# When does the bismuth in Sn-58Bi reduce tin oxide, and are mole fractions enough to decide?

## Question

I want to know which metal takes the oxygen on a flux-free melt of Sn-58Bi (bismuth mass fraction $f$ = 0.58) at 170 °C, that is $T$ = 443.15 K. I call tin the host A and bismuth the solute B, and I write both oxidations per mole of O₂:

$$\nu_A\,\mathrm{A}+\mathrm{O_2}\to \mathrm{A}_{\nu_A}\mathrm{O_2},\qquad \nu_B\,\mathrm{B}+\mathrm{O_2}\to \mathrm{B}_{\nu_B}\mathrm{O_2}.$$

With SnO₂ and Bi₂O₃ as the two oxides, $\nu_A=1$ and $\nu_B=4/3$. For a model I assume round standard Gibbs energies of formation of the pure oxides, $\Delta G_A^\circ$ = −490 kJ and $\Delta G_B^\circ$ = −300 kJ per mole of O₂. They refer to the pure liquid metals at $T$ and to oxygen at the standard pressure $p^\circ$. I treat the melt as a regular solution, with mole fractions $x_A$ and $x_B=1-x_A$ and the molar Gibbs energy of mixing

$$g_{\rm mix}=RT\,(x_A\ln x_A+x_B\ln x_B)+\Omega\,x_Ax_B, \tag{1}$$

where $R$ is the gas constant and I assume a temperature-independent $\Omega$ = 4 kJ/mol.

Can the bismuth reduce the tin oxide? If not, by what factor does it miss, and how far would the tin content have to fall before it could? Is it enough to put mole fractions into the equilibrium condition?

## Answer

**The first calculation below is wrong**, because it uses mole fractions where activities belong. An energy balance exposes it, and the mended derivation follows. The energies, activities and thresholds given here belong to your model with its assumed parameters; they are not measured properties of the solder.

### Premises

Temperature and total pressure are fixed. The two oxides are pure, separate bulk phases, with no mixed oxide and no interface energy. The melt is one uniform liquid at every composition, supercooled if need be, and it contains no dissolved oxygen. "B reduces the oxide of A" means that the exchange

$$\mathrm{A}_{\nu_A}\mathrm{O_2}+\nu_B\,\mathrm{B}\to\nu_A\,\mathrm{A}+\mathrm{B}_{\nu_B}\mathrm{O_2} \tag{2}$$

lowers the Gibbs energy $G$ of melt and oxides together. With $\xi$ the extent of this reaction in moles, the condition is $\Delta G\equiv dG/d\xi<0$. For pure metals $\Delta G$ equals

$$D=\Delta G_B^\circ-\Delta G_A^\circ ,$$

since the oxygen cancels between the two formation reactions. Here $D$ = 190 kJ/mol and $RT$ = 3.68 kJ/mol.

The atomic masses $M_A$ = 118.71 amu and $M_B$ = 208.98 amu convert the mass fraction:

$$x_B=\frac{f/M_B}{f/M_B+(1-f)/M_A}.$$

The solder has $x_B$ = 0.440 and $x_A$ = 0.560.

### The wrong attempt

Write the chemical potential of each metal in terms of its activity $a_i$, with the pure liquid as the standard state:

$$\mu_i=\mu_i^\circ+RT\ln a_i . \tag{W1}$$

Reaction (2) puts $\nu_A$ moles of A into the melt and takes $\nu_B$ moles of B out, so

$$\Delta G=D+RT\ln\frac{a_A^{\nu_A}}{a_B^{\nu_B}} . \tag{W2}$$

The attempt now argues that the melt is well mixed, that near the threshold it will be almost pure bismuth, and that such a liquid is ideal:

$$a_A=x_A,\qquad a_B=x_B . \tag{W3}$$

Marking its results with W, it obtains

$$\Delta G_{\rm W}=D+RT\ln\frac{x_A^{\nu_A}}{x_B^{\nu_B}},\qquad\text{reduction if}\quad x_B^{\nu_B}>x_A^{\nu_A}\,e^{D/RT}. \tag{W4}$$

For the solder this gives $\Delta G_{\rm W}$ = 191.90 kJ/mol. The right side of the inequality exceeds the left by the factor $e^{\Delta G_{\rm W}/RT}$ = 4.16 × 10²².

To find the threshold, call the tin fraction $y$ and set the two sides equal: $y=(1-y)^{4/3}e^{-D/RT}$. The root lies below $e^{-D/RT}$, which is so small that the factor $(1-y)^{4/3}$ is 1 to all printed figures. Hence $y_{\rm W}=e^{-D/RT}$.

**Wrong answer:** bismuth misses the condition by a factor of 4.16 × 10²², and it starts to reduce tin oxide once the tin fraction falls below 4.03 × 10⁻²³.

### The symptom: an enthalpy cycle that does not close

The parameter $\Omega$ appears nowhere in (W4), although the reaction changes the composition of a melt that has a heat of mixing. This leads to a contradiction.

The Gibbs–Helmholtz relation at fixed composition and pressure is

$$\Delta H=-T^2\,\frac{\partial}{\partial T}\frac{\Delta G}{T}.$$

In $\Delta G_{\rm W}/T$ the logarithmic term does not depend on temperature. The attempt therefore predicts, at every composition, the reaction enthalpy of the pure metals, $\Delta H^\circ=-T^2\,d(D/T)/dT$. Its value will drop out.

The same relation applied to (1) gives the molar enthalpy of mixing $\Omega x_Ax_B$. A melt of $n_A$ and $n_B$ moles thus has

$$H_{\rm mix}=\Omega\,\frac{n_An_B}{n_A+n_B},\qquad \frac{\partial H_{\rm mix}}{\partial n_A}=\Omega x_B^2,\qquad \frac{\partial H_{\rm mix}}{\partial n_B}=\Omega x_A^2 . \tag{3}$$

A step $d\xi$ of reaction (2) has $dn_A=\nu_A\,d\xi$ and $dn_B=-\nu_B\,d\xi$, so that

$$dH_{\rm mix}=\delta\,d\xi,\qquad \delta\equiv\Omega\left(\nu_Ax_B^2-\nu_Bx_A^2\right). \tag{4}$$

Now take the system around a closed isothermal cycle and list the enthalpy changes.

1. Advance the reaction by $d\xi$ in the melt. According to the attempt the change is $\Delta H^\circ d\xi$.
2. Separate the melt into the pure liquid metals: $-(H_{\rm mix}+dH_{\rm mix})$.
3. Run the reaction back by $d\xi$ with the pure metals: $-\Delta H^\circ d\xi$.
4. Mix the metals into the original melt: $+H_{\rm mix}$.

The four changes add up to $-\delta\,d\xi$. Per mole of reaction this is 0.902 kJ at the solder composition and −4 kJ at the claimed threshold. Enthalpy is a state function, so the sum has to be zero. Steps 2 and 4 follow from (1) and step 3 from the definition of $\Delta H^\circ$, which puts the error in step 1, the attempt's prediction.

### The faulty line

It is **(W3)**. Line (W1) defines the activity and (W2) counts the atoms transferred. Line (W3) sets the activity coefficients $\gamma_i=a_i/x_i$ equal to one, which amounts to deleting the last term of (1).

Neither argument offered for it holds. Being well mixed means that there is a single phase, and it places no demand that the heat of mixing vanish. Near purity helps the majority component alone. As $x_B\to1$, the partial enthalpy of mixing of bismuth in (3), $\Omega x_A^2$, goes to zero, while that of tin, $\Omega x_B^2$, goes to its full value $\Omega$. The threshold is set by the chemical potential of that dilute tin.

### The mended derivation

By (1), the Gibbs energy of the melt is

$$G_{\rm melt}=n_A\mu_A^\circ+n_B\mu_B^\circ+RT\,(n_A\ln x_A+n_B\ln x_B)+\Omega\,\frac{n_An_B}{n_A+n_B}.$$

The derivative of the bracket with respect to $n_A$ is $\ln x_A+(1-x_A)-x_B=\ln x_A$, and the derivative of the last term is given in (3). The same holds with A and B exchanged, so

$$\mu_A=\mu_A^\circ+RT\ln x_A+\Omega x_B^2,\qquad \mu_B=\mu_B^\circ+RT\ln x_B+\Omega x_A^2 .$$

Comparison with (W1) gives the line that replaces (W3):

$$a_i=\gamma_ix_i,\qquad \gamma_A=e^{\Omega x_B^2/RT},\qquad \gamma_B=e^{\Omega x_A^2/RT}. \tag{5}$$

Requiring $\Delta G<0$ in (W2) and exponentiating gives the **activity threshold**. Solute B reduces the oxide of host A when

$$\boxed{\,a_B^{\nu_B}>a_A^{\nu_A}\exp\!\left(\frac{\Delta G_B^\circ-\Delta G_A^\circ}{RT}\right)} \tag{6}$$

This needs pure oxides and the same standard states for the activities as for the formation energies. It does not use the regular-solution form, which enters through (5). In mole fractions it reads

$$x_B^{\nu_B}>\Gamma\,x_A^{\nu_A}\,e^{D/RT},\qquad \Gamma=\frac{\gamma_A^{\nu_A}}{\gamma_B^{\nu_B}}=e^{\delta/RT}, \tag{7}$$

and the reaction Gibbs energy is

$$\Delta G=\Delta G_{\rm W}+\delta . \tag{8}$$

Since $\delta$ does not depend on temperature, the Gibbs–Helmholtz relation now gives $\Delta H=\Delta H^\circ+\delta$. Step 1 of the cycle gains $\delta\,d\xi$, and the cycle closes.

**Selective oxidation.** Take oxygen as an ideal gas at partial pressure $p$. Oxidising metal $i$ out of the melt changes the Gibbs energy by $\Delta G_i^\circ-\nu_iRT\ln a_i-RT\ln(p/p^\circ)$ per mole of O₂. This is negative when $p$ exceeds

$$p_i=p^\circ\,a_i^{-\nu_i}\,e^{\Delta G_i^\circ/RT}. \tag{9}$$

It follows that $\Delta G=RT\ln(p_B/p_A)$, so (6) is the statement $p_B<p_A$. Between the two pressures, the metal with the lower $p_i$ can oxidise and the other cannot.

**There is one threshold composition.** Differentiating (8) with $x_A=1-x_B$ gives

$$\frac{d\,\Delta G}{dx_B}=-\left(\nu_Ax_B+\nu_Bx_A\right)\left(\frac{RT}{x_Ax_B}-2\Omega\right).$$

The last bracket is the second derivative of (1) with respect to $x_B$. Because $x_Ax_B\le 1/4$, it is positive at every composition if $\Omega<2RT$. Your model meets this condition, since $2RT$ = 7.37 kJ/mol. The liquid then does not split into two liquids, and $\Delta G$ falls monotonically from $+\infty$ at pure tin to $-\infty$ at pure bismuth, crossing zero once. The derivative $d\ln a_B/dx_B$ is the same bracket times $x_A/RT$, so $a_B$ rises monotonically to 1 and cannot exceed it.

**Its position.** Put $x_A=y$, $\nu_A=1$ and $\nu_B=4/3$ into (8) and set $\Delta G=0$:

$$\ln y=-\frac{D+\Omega}{RT}+\frac43\ln(1-y)+\frac{\Omega}{RT}\left(2y+\frac{y^2}{3}\right).$$

The last two terms are of order $y$ and do not affect the printed figures. The threshold tin fraction is therefore

$$y^*=e^{-(D+\Omega)/RT}=\frac{y_{\rm W}}{\gamma_A^\infty},\qquad \gamma_A^\infty=e^{\Omega/RT}, \tag{10}$$

where $\gamma_A^\infty$ is the activity coefficient of tin at infinite dilution.

### The size of the error

At the solder composition, (5) gives $\gamma_A$ = 1.23 and $\gamma_B$ = 1.41. In the table, every row but the last refers to that composition. The required bismuth activity is $(a_A^{\nu_A}e^{D/RT})^{1/\nu_B}$, from (6).

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Tin activity | 0.560 | 0.691 |
| Bismuth activity | 0.440 | 0.618 |
| Required bismuth activity | 4.05 × 10¹⁶ | 4.74 × 10¹⁶ |
| $\Delta G$ in kJ/mol | 191.90 | 191.00 |
| Factor by which (6) is missed | 4.16 × 10²² | 3.26 × 10²² |
| $p_A/p^\circ$ | 3.13 × 10⁻⁵⁸ | 2.54 × 10⁻⁵⁸ |
| $p_B/p^\circ$ | 1.30 × 10⁻³⁵ | 8.28 × 10⁻³⁶ |
| Threshold tin fraction | 4.03 × 10⁻²³ | 1.36 × 10⁻²³ |

**At the solder composition** the verdict survives. The required bismuth activity is far above 1, so in this model bismuth does not reduce tin oxide. Reaction (2) runs backwards: tin reduces bismuth oxide, and tin oxidises selectively between $p_A$ and $p_B$. The attempt puts $p_A$ too high by the factor $\gamma_A^{\nu_A}$ = 1.23 and $p_B$ too high by $\gamma_B^{\nu_B}$ = 1.58. It overstates the factor by which (6) is missed by $1/\Gamma$ = 1.28, and $\Delta G$ by 0.902 kJ/mol.

The error in $\Delta G$ is reduced by a partial cancellation. In (4) the tin term contributes 0.773 kJ/mol and the bismuth term −1.67 kJ/mol. They cancel completely where $x_B/x_A=\sqrt{\nu_B/\nu_A}$, that is at $x_B$ = 0.536. At that composition (W4) gives the right $\Delta G$ and the cycle closes, although neither activity coefficient is one.

**At the threshold** there is no such cancellation, because $\gamma_B\to1$ while $\gamma_A\to\gamma_A^\infty$. The attempt's tin fraction is too high by the factor $\gamma_A^\infty$ = 2.96. At the composition it calls equilibrium, $\Delta G$ is still $\Omega$ = 4 kJ/mol. For every tin fraction between $y^*$ and $y_{\rm W}$ it predicts the wrong direction of reaction.

The error $\delta=\Delta G-\Delta G_{\rm W}$ crosses zero at $x_B$ = 0.536, not far from the solder's 0.440, as the plot of $\delta$ and its two terms in (4) against $x_B$ shows for $\Omega$ = 4 kJ/mol. Toward either pure metal only the term of the dilute component survives. The error therefore runs from $-\nu_B\Omega$ = −5.33 kJ/mol at the tin end to $\nu_A\Omega$ = 4 kJ/mol at the bismuth end, where the threshold lies.

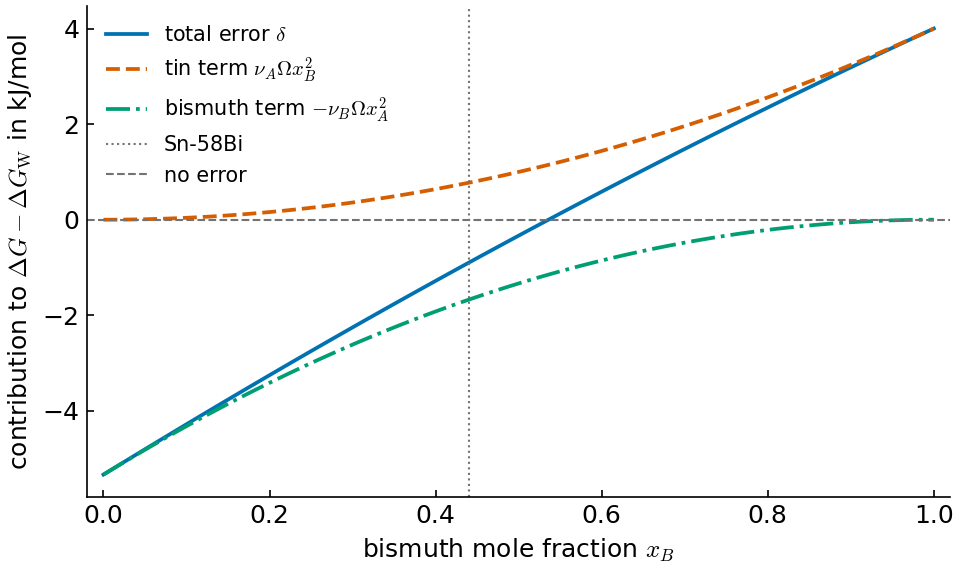

Neither $\delta$ nor the ratio in (10) contains the formation energies. The next table shows how the errors depend on $\Omega$, using your value and three other assumed values, all below $2RT$. The middle four columns refer to the solder composition.

| $\Omega$ in kJ/mol | $\gamma_A$ | $\gamma_B$ | $\delta$ in kJ/mol | $1/\Gamma$ | $y_{\rm W}/y^*$ |
|---|---|---|---|---|---|
| −4 | 0.811 | 0.711 | 0.902 | 0.783 | 0.338 |
| 1 | 1.05 | 1.09 | −0.225 | 1.06 | 1.31 |
| 4 | 1.23 | 1.41 | −0.902 | 1.28 | 2.96 |
| 7 | 1.44 | 1.82 | −1.58 | 1.53 | 6.68 |

**When the slip reverses the verdict at the solder composition.** The attempt predicts reduction for $D<D_{\rm W}$, where $D_{\rm W}=RT\ln(x_B^{\nu_B}/x_A^{\nu_A})$. By (8) the correct condition is $D<D_{\rm W}-\delta$. The two disagree in a band of width $\lvert\delta\rvert$, which for your $\Omega$ runs from −1.90 to −1.00 kJ/mol. Your $D$ lies far outside it. For a different model pair of oxides, with the same stoichiometry and an assumed $D$ = −1.5 kJ/mol, the attempt gives $\Delta G_{\rm W}$ = 0.40 kJ/mol and forbids the reduction, whereas (8) gives $\Delta G$ = −0.50 kJ/mol and the solute does reduce the host's oxide.